Dynamic spin polarisation in D₈ₕ cyclooctatetraene: the common energy denominator

Problem

A diradical has singly occupied orbitals a and b. A core excitation i → j of energy D gives, in second order, the singlet–triplet gap

E_S − E_T = 2K_ab + 4K_aK_b/D.   (1)

(a) Derive (1) and mark where it assumes that every excited spin state lies at the same energy D.
(b) Drop this assumption and find the first correction.
(c) Evaluate the correction for a π-electron model of D₈ₕ cyclooctatetraene.
(d) Check it without expanding in 1/D.

Premises and conventions

Orbitals are real and orthonormal, spins are in units of ħ, and (pq|p′q′) is the repulsion integral between the densities pq and p′q′. Define

K_ab = (ab|ba), K_a = (ia|aj), K_b = (ib|bj),
L_a = (ia|ai) + (ja|aj), L_b = (ib|bi) + (jb|bj).

A negative E_S − E_T is a violation of Hund's rule. Four premises hold throughout.

P1. The orbitals a and b each hold one electron in every state.
P2. The other electrons occupy eigenfunctions of the spin-averaged mean field, with energies ε_p. This fixed field replaces their mutual repulsion, so D = ε_j − ε_i. In the reference states the core orbitals i are full and the orbitals j are empty.
P3. The two radical orbitals are equivalent in the sense that L_a = L_b = L.
P4. Wherever a series is used, the exchange integrals are small compared with D.

Let p†_μ create an electron of spin μ in orbital p, and define Q_pq = ½ Σ_μν p†_μ σ_μν q_ν, with σ the Pauli matrices. For x = a or b, with occupation n_x and spin s_x, the exchange integral (px|xq) multiplies the operator

Σ_μν p†_μ x†_ν q_ν x_μ = −½ n_x Σ_μ p†_μ q_μ − 2 s_x·Q_pq.

The first term on the right belongs to the mean field. Up to a constant the Hamiltonian is therefore

H = Σ_p ε_p n_p − 2K_ab s_a·s_b − 2 Σ_x Σ_pq (px|xq) s_x·Q_pq,   (2)

where p and q run over the orbitals other than a and b.

Solution

(a) Where the assumption enters

Since s_a·s_b is −3/4 in the singlet and 1/4 in the triplet, the singlet reference lies 2K_ab above the triplet reference. The part of (2) that excites i → j is

V = −2(K_a s_a + K_b s_b)·Q_ji = −[(K_a + K_b) s + (K_a − K_b) d]·Q_ji,

with s = s_a + s_b and d = s_a − s_b.

The three components of Q_ji turn the closed core into three orthogonal triplet states, each of squared norm ½. The operator s keeps the spin of the radical pair, whereas d changes a pair singlet into a pair triplet and the reverse. The squared couplings v² are thus ½(K_a + K_b)²⟨s²⟩ and ½(K_a − K_b)²⟨d²⟩. Here ⟨s²⟩ is 0 in the singlet and 2 in the triplet, and ⟨d²⟩ = 3 − ⟨s²⟩.

The total spin S is conserved, which leaves three excited states, called channels. Each contains the core triplet.

Channel 1: S = 0, pair spin 1, v₁² = (3/2)(K_a − K_b)².
Channel 2: S = 1, pair spin 1, v₂² = (K_a + K_b)².
Channel 3: S = 1, pair spin 0, v₃² = ½(K_a − K_b)².

The assumption enters now: each v² is divided by the same D. The second-order energies become

E_S⁽²⁾ = −(3/2)(K_a − K_b)²/D,
E_T⁽²⁾ = −[(K_a + K_b)² + ½(K_a − K_b)²]/D.

Their difference is Δ₂ = 4K_aK_b/D, and adding 2K_ab gives (1). For K_b = −K_a the singlet gains three times as much as the triplet.

(b) The first correction

The excited configuration has four open shells, and two parts of (2) make its energy depend on their spin coupling.

The first part consists of the terms with p = q. They vanish in the reference states, but after the excitation Q_ii and Q_jj are the spins of the unpaired electrons in i and j. Within the core triplet each acts as C/2, where C is the core spin. With P3 these terms reduce to

W = −C·(L_a s_a + L_b s_b) = −L C·s.

For pair spin 1, C·s = ½[S(S + 1) − 4], which is −2 in channel 1 and −1 in channel 2. For pair spin 0 it vanishes.

The second part is the K_ab term. Relative to its own reference, channel 1 changes the pair from singlet to triplet and is lowered by 2K_ab. Channel 3 makes the opposite change and is raised by 2K_ab.

Both parts conserve S and the pair spin, so they do not mix the channels. Channel n lies at D + δ_n above its reference, with

δ₁ = 2L − 2K_ab,  δ₂ = L,  δ₃ = 2K_ab.

The core singlet and the doubly excited core are not reached from a reference by one action of V, so they do not enter the third order of Rayleigh–Schrödinger theory. Each channel contributes v_n²δ_n/D² in that order, which is the linear term in the expansion of −v_n²/(D + δ_n):

E_S⁽³⁾ = 3(K_a − K_b)²(L − K_ab)/D²,
E_T⁽³⁾ = [(K_a + K_b)²L + (K_a − K_b)²K_ab]/D².

The first correction to (1) is their difference,

Δ₃ = {L[3(K_a − K_b)² − (K_a + K_b)²] − 4K_ab(K_a − K_b)²}/D².   (3)

For K_a = −K_b = K this is Δ₃ = (12L − 16K_ab)K²/D². To first order in 1/D, the ratio of the singlet gain to the triplet gain changes from 3 to

3[1 − (2L − 4K_ab)/D].

(c) Size in cyclooctatetraene

Model the molecule as a regular ring of sites r = 1, …, 8 with eight π electrons, a Hückel resonance integral −t between neighbours, and an on-site repulsion U, with t and U positive. Then

(pq|p′q′) = U Σ_r p_r q_r p′_r q′_r.

The Hückel levels are −2t cos(πk/4), with k = 0, ±1, ±2, ±3, 4. The core levels lie at −2t and, twice, at −√2 t. The two nonbonding orbitals are

a_r = ½ sin(πr/2),  b_r = ½ cos(πr/2).

Each site holds one electron on average, so the mean field shifts all levels equally and the Hückel orbitals satisfy P2. Orbital a lives on the odd sites and b on the even sites, so K_ab = 0.

Every orbital p has a partner p*, with coefficients (−1)^(r+1) p_r and the opposite Hückel energy. Take the empty orbitals to be the partners of the core orbitals. Because a_r² = [1 + (−1)^(r+1)]/8 and b_r² = [1 − (−1)^(r+1)]/8, the integrals reduce to overlaps:

(pa|aq) = (U/8)(⟨p|q⟩ + ⟨p*|q⟩),
(pb|bq) = (U/8)(⟨p|q⟩ − ⟨p*|q⟩).

Three excitations i → i* therefore contribute, one with D = 4t and two with D = 2√2 t. Each has

K_a = −K_b = K = U/8,  L_a = L_b = U/4,

so P3 holds. No integral links two different core orbitals or two different empty ones, and the three contributions add through third order. Channel 2 is uncoupled, channel 3 is unshifted, and channel 1 is raised by 2L = U/2. The whole correction falls on the singlet.

With Σ 1/D = (1 + 2√2)/(4t) and Σ 1/D² = 5/(16t²), equations (1) and (3) give

Δ₂ = −4K² Σ 1/D = −(1 + 2√2)K²/t,
Δ₃ = 24K³ Σ 1/D² = 15K³/(2t²),

Δ₃/|Δ₂| = 15U/[16(1 + 2√2)t] = 0.245 U/t.   (4)

Take the assumed model parameters t = 2.5 eV and U = 3 eV. Then K = 0.375 eV, and the excitation energies are 10 eV and 7.07 eV. The largest value of the expansion parameter δ₁/D is 0.212.

In second order the singlet shifts by -323.0 meV and the triplet by -107.7 meV. The gap and its correction are

Δ₂ = -215.3 meV,
Δ₃ = +63.3 meV,
Δ₂ + Δ₃ = -152.1 meV.

The correction removes 29 % of the second-order gap, and the ratio of the gains falls from 3 to 2.41.

(d) Check without expansion

Restrict (2) to the references and the single excitations. In this ring (ix|xi) = (jx|xj), so the core singlet stays uncoupled. The singlet reference then mixes with three channel-1 states and the triplet reference with three channel-3 states. Measure energies from the common reference energy and eliminate the excited amplitudes:

E_S = −Σ 6K²/(D + U/2 − E_S),
E_T = −Σ 2K²/(D − E_T).   (5)

The negative roots are E_S = -262.8 meV and E_T = -106.2 meV, with a gap of -156.6 meV. The second-order gap misses this value by 58.8 meV and the corrected gap by 4.5 meV, less than a tenth as much.

The repulsion U is varied in the figure at fixed t = 2.5 eV, and the gaps Δ₂ and Δ₂ + Δ₃ are compared with the unexpanded gap from (5). The three agree at small U, but as U grows the common denominator increasingly overstates the singlet's advantage. The corrected gap stays close to the unexpanded one up to about the assumed U = 3 eV and overcorrects visibly beyond it, while all three remain negative over the range shown.

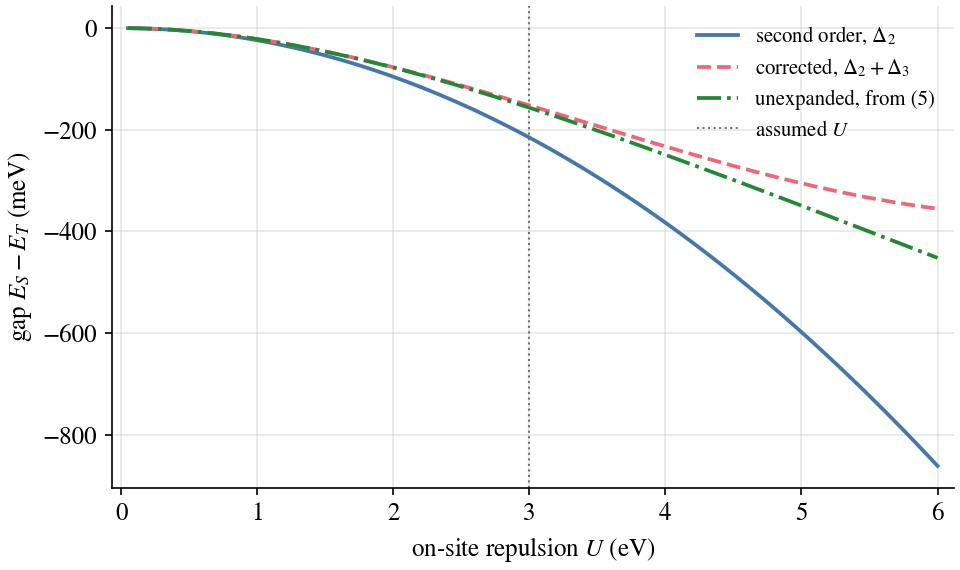

Equations (5) also fix the sign of the gap. At any E < 0, the term 6K²/(D + U/2 − E) exceeds 2K²/(D − E) if D > U/4. In each equation E plus the sum increases with E for E < 0, so the larger sum gives the lower root. The condition D > U/4 holds for all three excitations when U < 8√2 t, and in that range the singlet lies below the triplet in this space of states.

For the model defined by P1–P4 and the assumed t and U, dropping the common denominator thus reduces the singlet's advantage by the fraction (4) in leading order and leaves the violation of Hund's rule in place.